# One leaking cell with a Gaussian threshold

A column holds $N$ unselected cells at fixed gate, source and drain voltages. A cell with threshold $V$ leaks

$$I(V)=I_0\,e^{-V/v},$$

where $v>0$ is the subthreshold slope voltage per factor of $e$ and $I_0$ is the current that this law gives at $V=0$. The model applies the law at every threshold.

The smallest column has $N=1$: one cell and one random variable, its threshold, with density

$$p(V)=\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(V-m)^2}{2s^2}\right].$$

Angle brackets denote the average over this density.

Soft programming has reduced $s$ to 0.08 V. The model takes assumed values $m=$ 0.8 V, $v=$ 0.04 V and $I_0=$ 1 µA.

## Step 1: the mean current

**Predict:** the thresholds are symmetric about $m$. Is the mean current equal to $I(m)$?

It is larger. Lowering the threshold by $d$ multiplies the current by $e^{d/v}$, and raising it by $d$ multiplies the current by $e^{-d/v}$. The average of these two factors is $\cosh(d/v)$, which exceeds 1 for $d\neq0$.

To find the mean, multiply $I(V)$ by $p(V)$ and complete the square in the exponent:

$$-\frac{V}{v}-\frac{(V-m)^2}{2s^2}=-\frac{m}{v}+\frac{s^2}{2v^2}-\frac{(V-m+s^2/v)^2}{2s^2}.$$

The last term is a shifted Gaussian exponent. With the prefactor of $p$ it integrates to 1, so

$$\langle I\rangle=I_0\exp\!\left[-\frac{m}{v}+\frac{s^2}{2v^2}\right].$$

Here $s/v=$ 2. A cell exactly at $m$ leaks 2.06 fA, while the mean is 15.2 fA, larger by a factor of 7.39.

## Step 2: the thresholds that carry the current

**Predict:** where is the centre of the distribution if each threshold is weighted by its leakage?

The completed square gives the answer. The weighted density is

$$\frac{I(V)\,p(V)}{\langle I\rangle}=\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(V-m+s^2/v)^2}{2s^2}\right].$$

It is a Gaussian with the same deviation $s$, centred at $m-s^2/v=$ 0.640 V. The window within $s$ of this centre supplies 68.3 % of the mean leakage, yet a cell's threshold falls there with a probability of 15.7 %. This is the sense in which the low-threshold tail dominates.

The part of the mean that comes from $V<0$ is a fraction 6.2 × 10⁻¹⁶. If the current there were replaced by any non-negative current no larger than the exponential law gives, the mean would fall by at most this fraction.

## Step 3: could a few discrete levels do the same?

**Predict:** put the threshold at $m-s$ or $m+s$, each with probability $1/2$. The mean and deviation are unchanged. Is the mean leakage unchanged too?

The two-level sum is

$$\langle I\rangle_2=I_0e^{-m/v}\cosh(s/v),$$

and its leakage-weighted mean threshold is $m-s\tanh(s/v)$.

| Quantity | Two levels | Gaussian |
|---|---:|---:|
| Mean current / $I(m)$ | 3.76 | 7.39 |
| Mean current (fA) | 7.75 | 15.2 |
| Weighted mean threshold (V) | 0.723 | 0.640 |

With $r=s/v$, the two enhancement factors differ first at fourth order:

$$e^{r^2/2}-\cosh r=\frac{r^4}{12}+O(r^6).$$

More levels do not remove the obstacle. If the lowest of finitely many levels is $m-a$, with $a>0$, the enhancement cannot exceed $e^{a/v}$. The Gaussian factor $e^{s^2/(2v^2)}$ passes that bound when $v<s^2/(2a)$. No fixed finite set of levels therefore reproduces the Gaussian result for every $v>0$, whereas one continuous Gaussian variable does.

The Gaussian threshold is compared with the two levels at $m\pm s$ by plotting each mean current, divided by $I(m)$, against $s/v$; no other parameter enters these ratios. The curves nearly coincide when $s/v$ is small, and the Gaussian one then pulls away. At the marked value $s/v=$ 2 it is already higher by a factor of 1.96.

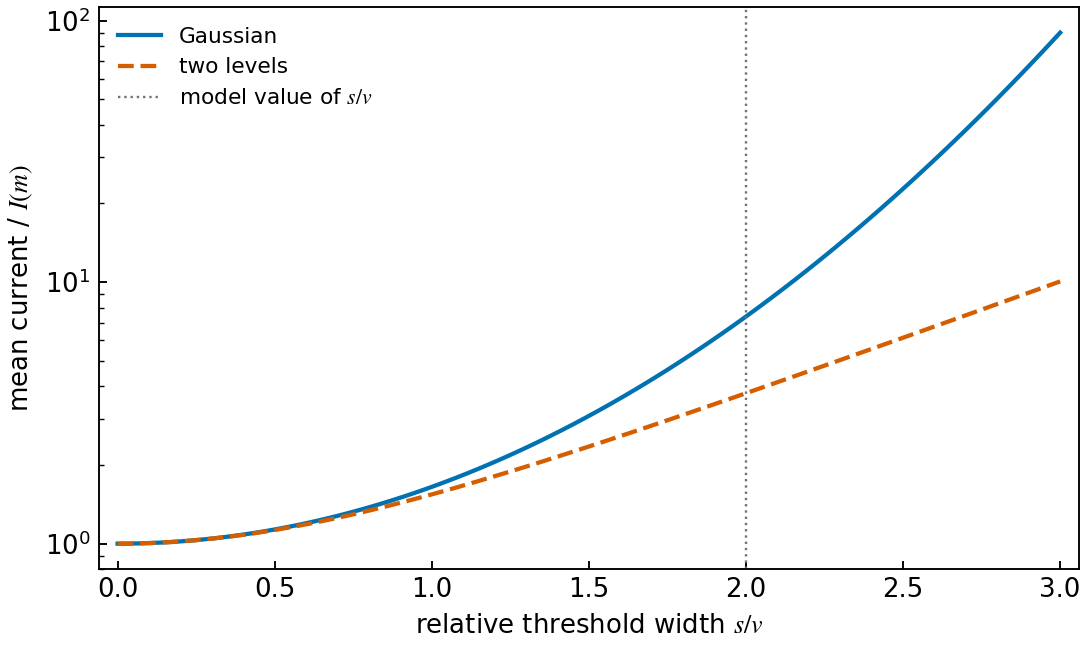

## Step 4: from one cell to the column

**Predict:** must the thresholds of different cells be independent for the mean to scale with $N$?

No. The column current is the sum of the cell currents, and the mean of a sum is the sum of the means. If every cell has the same Gaussian threshold distribution, then

$$\boxed{\langle I_{\rm col}\rangle=N I_0\exp\!\left[-\frac{m}{v}+\frac{s^2}{2v^2}\right]}$$

with or without correlations. The one-cell model is this general statement at $N=1$. For an assumed $N=$ 511 the mean column leakage is 7.78 pA, and the leakage-weighted centre stays at $m-s^2/v$.

## Check yourself

Suppose the deviation before soft programming was an assumed 0.12 V. Keep $m$, $v$, $I_0$ and $N$ fixed to isolate the effect of the width. **Predict** the factor by which narrowing reduces the mean leakage, then compare:

$$\frac{\langle I_{\rm col}\rangle_{\rm before}}{\langle I_{\rm col}\rangle_{\rm after}}=\exp\!\left[\frac{s_{\rm before}^2-s^2}{2v^2}\right].$$

The factor is 12.2. Over the same change, the leakage-weighted centre rises from 0.440 V to 0.640 V, although the mean threshold has not moved.